Dear colleague,

A resistor across your junction adds one term to its imaginary-time action, and that term is fixed by the same friction law that enters the classical equation of motion. I derive it here for a general coordinate and a general linear bath, specialise it to Ohmic friction, and then evaluate it for a model of your current-biased junction.

1. Premises

Let q be a coordinate on the whole real line, with momentum p, mass M and potential V(q). The environment is a set of harmonic oscillators with coordinates xⱼ, momenta pⱼ, masses mⱼ and frequencies ωⱼ > 0, each coupled linearly to q with a strength cⱼ. The Hamiltonian is

H = p²/(2M) + V(q) + Σⱼ [pⱼ²/(2mⱼ) + (mⱼωⱼ²/2)(xⱼ − aⱼq)²],   (1)

with aⱼ = cⱼ/(mⱼωⱼ²). Expanding the square gives the coupling −cⱼxⱼq and a term κⱼq²/2, where

κⱼ = mⱼωⱼ²aⱼ² = cⱼ²/(mⱼωⱼ²).

I call the sum of the terms κⱼq²/2 the counterterm. Including it fixes the meaning of V: if you minimise the potential energy in (1) over all xⱼ at fixed q, what remains is V(q). The couplings may have any strength.

System and bath together are in equilibrium at temperature T. I write β = 1/(k_B T) and Θ = ħβ, which is a time. To begin with, the number of oscillators is finite, and V is continuous, bounded below and rises fast enough for Z = Tr exp(−βH) to be finite. The Feynman–Kac formula then gives Z as an integral over paths that are periodic in the imaginary time τ with period Θ:

Z = ∮ Dq exp(−S₀[q]/ħ) Πⱼ ∮ Dxⱼ exp(−Sⱼ[xⱼ, q]/ħ),   (2)

S₀ = ∫ dτ [(M/2)(dq/dτ)² + V(q)],

Sⱼ = ∫ dτ (mⱼ/2) [(dxⱼ/dτ)² + ωⱼ²(xⱼ − aⱼq)²].

Every integral over imaginary time runs from 0 to Θ. Tracing out the bath means doing the integrals over the xⱼ while the path q(τ) is held fixed. The oscillators are not coupled to one another, so we can take them one at a time.

2. Fourier convention

A periodic path has a Fourier series in the Matsubara frequencies νₙ = 2πn/Θ, with n running over all integers. My convention is

qₙ = ∫ dτ q(τ) exp(−iνₙτ),   q(τ) = (1/Θ) Σₙ qₙ exp(iνₙτ),   (3)

and likewise for the oscillators. Since the path is real, q₋ₙ is the complex conjugate of qₙ. The integral of exp[i(νₙ − νₖ)τ] over one period is Θ for n = k and zero otherwise, and differentiation multiplies qₙ by iνₙ. These two facts give Parseval's relations,

∫ dτ q² = (1/Θ) Σₙ |qₙ|²,   ∫ dτ (dq/dτ)² = (1/Θ) Σₙ νₙ² |qₙ|².   (4)

3. Removing the oscillators

Take one oscillator and drop its index j for the moment, so that xₙ denotes its Fourier coefficients. Applying (4) to x and to x − aq turns its action into

(m/(2Θ)) Σₙ [νₙ² |xₙ|² + ω² |xₙ − aqₙ|²].

Each bracket is a quadratic function of xₙ, with its minimum at

Xₙ = ω²aqₙ/(νₙ² + ω²).

To complete the square, write the bracket as (νₙ² + ω²)|xₙ|² − 2ω²a Re(xₙ*qₙ) + ω²a²|qₙ|², where the star denotes complex conjugation. The first two terms equal (νₙ² + ω²)|xₙ − Xₙ|² minus ω⁴a²|qₙ|²/(νₙ² + ω²). Combining this last piece with the third term gives

νₙ²|xₙ|² + ω²|xₙ − aqₙ|² = (νₙ² + ω²)|xₙ − Xₙ|² + ω²a² [νₙ²/(νₙ² + ω²)] |qₙ|².   (5)

The Xₙ are the Fourier coefficients of a real periodic path X(τ), which is fixed once q(τ) is fixed. The change of variable y(τ) = x(τ) − X(τ) is therefore a translation in the space of periodic paths, and its Jacobian is 1. In terms of y, the first term on the right of (5) is the action of an uncoupled oscillator. Its path integral is the partition function of that oscillator, 1/[2 sinh(βħω/2)], which does not depend on q. The second term does not contain y and comes out of the integral as a factor.

Restore the index j, use mⱼωⱼ²aⱼ² = κⱼ, and multiply the results for all oscillators. With Z_B = Πⱼ 1/[2 sinh(βħωⱼ/2)] we obtain

Z = Z_B ∮ Dq exp(−S[q]/ħ),   S = S₀ + S_B,

S_B = (1/(2Θ)) Σₙ K(νₙ) |qₙ|²,   K(ν) = Σⱼ κⱼ ν²/(ν² + ωⱼ²).   (6)

The factor exp(−S_B/ħ) is the influence functional in imaginary time. The steps above are unchanged if any functional of q(τ) is inserted in (2), and Z_B cancels from the normalised average. Thus S determines all equilibrium averages of such functionals, including the probability distribution of q.

4. The kernel is fixed by the friction

Equation (6) still contains the parameters of the individual oscillators. To replace them by something you can measure, consider the motion in real time t. The equations that follow from (1), for classical variables and Heisenberg operators alike, are

M d²q/dt² + dV/dq = Σⱼ cⱼ(xⱼ − aⱼq),

d²xⱼ/dt² = −ωⱼ²(xⱼ − aⱼq).

The second is solved by

xⱼ(t) − aⱼq(t) = fⱼ(t) − aⱼ ∫₀ᵗ dt′ cos[ωⱼ(t − t′)] dq/dt′,

where fⱼ(t) = [xⱼ(0) − aⱼq(0)] cos(ωⱼt) + [pⱼ(0)/(mⱼωⱼ)] sin(ωⱼt). You can verify this by differentiating twice: in the first derivative the contribution of the upper limit cancels aⱼ dq/dt, and the second derivative of xⱼ is then −ωⱼ² times the right-hand side. The initial values are reproduced as well. Inserting the solution in the equation for q, and using cⱼaⱼ = κⱼ, gives

M d²q/dt² + M ∫₀ᵗ dt′ γ(t − t′) dq/dt′ + dV/dq = Σⱼ cⱼfⱼ(t),

Mγ(t) = Σⱼ κⱼ cos(ωⱼt).   (7)

This is a Langevin equation with memory friction γ(t) and a force set by the initial values. Let g(z) be the Laplace transform of γ(t) for z > 0. The transform of cos(ωt) is z/(z² + ω²), so

g(z) = ∫₀^∞ dt exp(−zt) γ(t) = (1/M) Σⱼ κⱼ z/(z² + ωⱼ²).   (8)

Comparison with (6) shows that K(ν) = M|ν| g(|ν|) for ν ≠ 0. The absolute values appear because K is even in ν, while the Laplace transform is taken at a positive argument. The effective action is therefore

S = ∫ dτ [(M/2)(dq/dτ)² + V(q)] + (M/(2ħβ)) Σₙ |νₙ| g(|νₙ|) |qₙ|²,   (9)

where the term n = 0 is zero because K(0) = 0. This is the general result. Two baths of the form (1) with the same friction function give the same effective action, whatever their individual masses and couplings.

5. Ohmic friction

The bath enters (8) through its spectral density, which I define for ω > 0 as

J(ω) = (π/2) Σⱼ κⱼωⱼ δ(ω − ωⱼ).

In terms of it,

M g(z) = (2/π) ∫₀^∞ dω [J(ω)/ω] z/(z² + ω²).   (10)

Now let the oscillator frequencies become dense, so that J is a smooth function, and choose

J(ω) = ηω/(1 + ω²/ω_D²),

with a friction coefficient η > 0 and a cutoff frequency ω_D. The integral (10) is done by partial fractions. The product 1/[(z² + ω²)(ω_D² + ω²)] equals [1/(z² + ω²) − 1/(ω_D² + ω²)]/(ω_D² − z²), and the two fractions integrate to π/(2z) and π/(2ω_D). The result, extended to z = ω_D by continuity, is

M g(z) = ηω_D/(ω_D + z).   (11)

This is the Laplace transform of Mγ(t) = ηω_D exp(−ω_D t), a memory function of area η and duration 1/ω_D. As ω_D → ∞ the friction force in (7) becomes −η dq/dt, which is what I mean by Ohmic friction, and M g(z) rises monotonically to η. The bath term becomes

S_B = (η/(2Θ)) Σₙ |νₙ| |qₙ|².   (12)

The sum converges for every path of finite kinetic action, because |νₙ| ≤ νₙ²/ν₁ and the sum of νₙ²|qₙ|² is finite by (4). From here on I evaluate the action on such paths. In averages over all paths, the convention is to keep ω_D finite and take the limit after normalising.

6. The Ohmic term as a double integral

To turn (12) into an integral over times, compare the path with a copy of itself displaced by u. By (3), the difference q(τ + u) − q(τ) has the Fourier coefficients [exp(iνₙu) − 1]qₙ. The squared modulus of the bracket is 4 sin²(νₙu/2), and νₙu/2 = πnu/Θ. Parseval's relation then gives

D(u) = ∫ dτ [q(τ + u) − q(τ)]² = (4/Θ) Σₙ sin²(πnu/Θ) |qₙ|².   (13)

We need a weight in u that converts sin²(πnu/Θ) into a multiple of |n|. For n ≥ 1 the finite geometric series gives

sin²(nw)/sin²(w) = |1 + exp(2iw) + … + exp(2i(n − 1)w)|².

Integrate this over w from 0 to π. Each of the n diagonal terms of the squared modulus contributes π, and each cross term integrates to zero, so the integral is πn. The left side is even in n and vanishes for n = 0. With w = πu/Θ we therefore have, for every integer n,

∫ du sin²(πnu/Θ)/sin²(πu/Θ) = Θ|n|.   (14)

Divide (13) by sin²(πu/Θ) and integrate over u. All terms are non-negative, so the sum and the integral may be interchanged. Using (14) and |n| = Θ|νₙ|/(2π),

∫ du D(u)/sin²(πu/Θ) = 4 Σₙ |n| |qₙ|² = (2Θ/π) Σₙ |νₙ| |qₙ|².

Multiplication by (η/(4π))(π/Θ)² turns the right side into (12). On the left, put τ′ = τ + u. The integrand has period Θ in τ′, so the range of τ′ can be taken from 0 to Θ. The result is

S_B = (η/(4π)) ∫ dτ ∫ dτ′ (π/(ħβ))² [q(τ) − q(τ′)]²/sin²[π(τ − τ′)/(ħβ)].   (15)

For a continuously differentiable path the integrand has no singularity at τ = τ′, since it tends to (dq/dτ)² there. At fixed τ − τ′ and T → 0, the weight multiplying the squared difference tends to 1/(τ − τ′)². Friction without memory in real time thus couples distant imaginary times through a power law.

7. Consequences

The bath term is positive for every path that is not constant, and zero for a constant one. You can read this from (15), whose integrand is a square times a positive weight. It also holds for any bath with non-zero coupling, since K(ν) > 0 for ν ≠ 0 in (6). The influence functional therefore lowers the weight of each path that moves and leaves the weight of constant paths unchanged.

The bath term is also translation invariant. Adding a constant to q(τ) changes the coefficient with n = 0 and no other, and that coefficient is absent from S_B. Shifting the origin of τ multiplies each qₙ by a phase and leaves |qₙ|² unchanged. The invariance in q is due to the counterterm. Leaving it out of (1) would add −(1/2)(Σⱼ κⱼ) ∫ dτ q² to the action, and by (7) the sum Σⱼ κⱼ is Mγ(0) = ηω_D. That addition depends on the origin of q and grows without bound with the cutoff.

Finally, the Ohmic term depends on the shape of a path but not on its period, because the substitution τ = Θσ removes Θ from (15). For a sinusoid of amplitude A and frequency νₙ with n ≥ 1, the two coefficients that contribute have modulus AΘ/2, and (12) gives

S_B = (π/2) nηA²   (16)

at every temperature.

8. Your junction

I represent your Nb junction by a model with three parallel elements: a Josephson element of critical current I_c, a capacitance C and a frequency-independent resistance R. An ideal source supplies a current I with 0 < I < I_c. The phase difference φ ranges over the whole real line, and the resistor is taken to be an Ohmic bath of the form (1). With e the elementary charge and Φ = ħ/(2e), the Josephson relations give the supercurrent I_c sin φ and the voltage Φ dφ/dt. Kirchhoff's current law, multiplied by Φ and written without the fluctuating force, reads

CΦ² d²φ/dt² + (Φ²/R) dφ/dt + ΦI_c (sin φ − s) = 0,   s = I/I_c.

Comparison with the Ohmic limit of (7) identifies

q = φ,   M = CΦ²,   η = Φ²/R,   V(φ) = −ΦI_c (cos φ + sφ).

The damping rate is Γ = η/M = 1/(RC). In units of ħ the friction coefficient is η/ħ = R_Q/(2πR), where R_Q = h/(4e²).

This potential is unbounded below, so the biased junction has no partition function. The elimination of the bath, however, was done at a fixed path and made no use of V. The action (9) is therefore defined path by path, and I use it to compare the weights exp(−S/ħ) of neighbouring paths.

The top of the barrier lies at φ_b = π − arcsin s. There dV/dφ = 0 and d²V/dφ² = −Mω_p², where

ω_p² = I_c √(1 − s²)/(ΦC).

Write φ(τ) = φ_b + δ(τ). By translation invariance the bath term depends on δ alone. Expanding V to second order and using (4) and (12),

S − ΘV(φ_b) = (M/(2Θ)) Σₙ (νₙ² + Γ|νₙ| − ω_p²) |δₙ|².   (17)

The coefficient with n = 0 is negative at every temperature, because a rigid displacement moves the path down from the barrier. The other coefficients increase with |n|, so the first to change sign on cooling are those with n = ±1. They vanish when ν₁ = 2πk_B T/ħ is the positive root of ν₁² + Γν₁ − ω_p² = 0. This defines the crossover temperature

T₀ = (ħ/(2πk_B)) [√(ω_p² + Γ²/4) − Γ/2].   (18)

Above T₀, every small oscillation of zero mean about the barrier top raises the action. Below T₀, a small oscillation at the frequency ν₁ lowers it. For the path δ(τ) = A cos(ν₁τ), equation (17) gives

ΔS = S − ΘV(φ_b) = (π/2) MA² (ν₁ + Γ − ω_p²/ν₁).   (19)

The three terms are the kinetic, shunt and potential contributions, and the middle one agrees with (16).

For the numbers, take your shunt, R = 20 Ω, and a bias I = 9 μA. I assume the round model parameters I_c = 10 μA and C = 0.2 pF. No property of niobium enters, and the results belong to this model. They are

s = 0.90,
ω_p = 2.57 × 10¹¹ s⁻¹,
Γ = 2.50 × 10¹¹ s⁻¹,
η/ħ = 51.4.

Equation (18) gives T₀ = 196 mK. With the shunt removed, so that Γ = 0, it gives 313 mK.

Now choose a temperature between these two, T = 250 mK, for which Θ = 30.6 ps and ν₁ = 2.06 × 10¹¹ s⁻¹, and an amplitude A = 0.1 rad. To second order in A, the contributions to ΔS/ħ are

kinetic: 0.664,
shunt: 0.807,
potential: -1.039.

Without the shunt they add up to -0.375, and the oscillating path has 1.46 times the weight of the path that rests on the barrier top. The shunt multiplies this ratio by exp(−S_B/ħ) = 0.446, which brings ΔS/ħ to 0.431 and the ratio to 0.650. At this temperature your 20 Ω resistor thus reverses the sign of ΔS in the model, and the resting path outweighs the oscillating one.

The shunt lifts ΔS/ħ by the same 0.807 at every temperature, and so moves its zero, the crossover temperature, from 313 mK down to 196 mK. The two curves show (19) against T, with and without your 20 Ω resistor, for A = 0.1 rad and the same I, I_c and C as above. Anywhere between the two zeros, the oscillating path outweighs the resting one only if the shunt is removed.

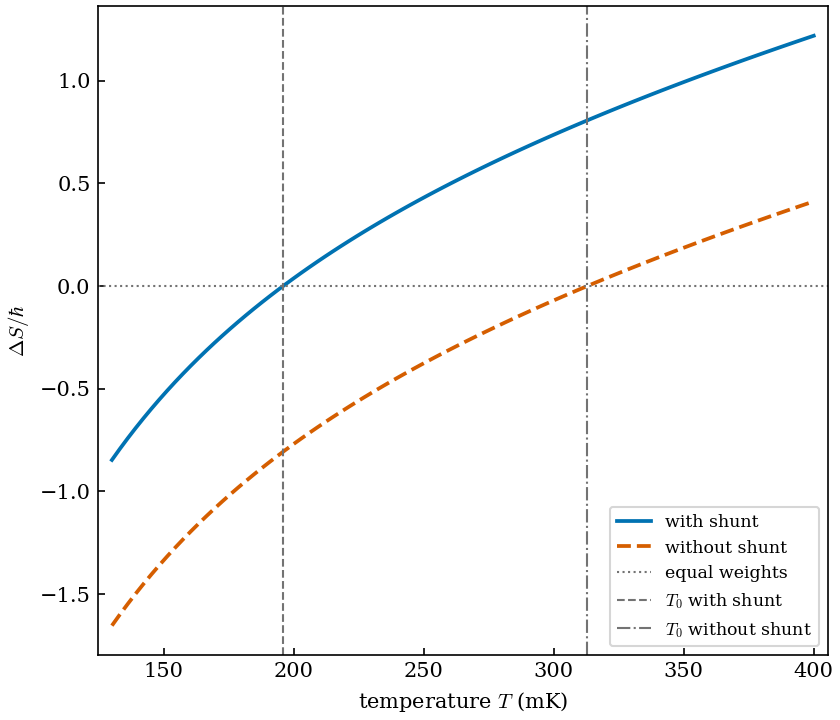

With best regards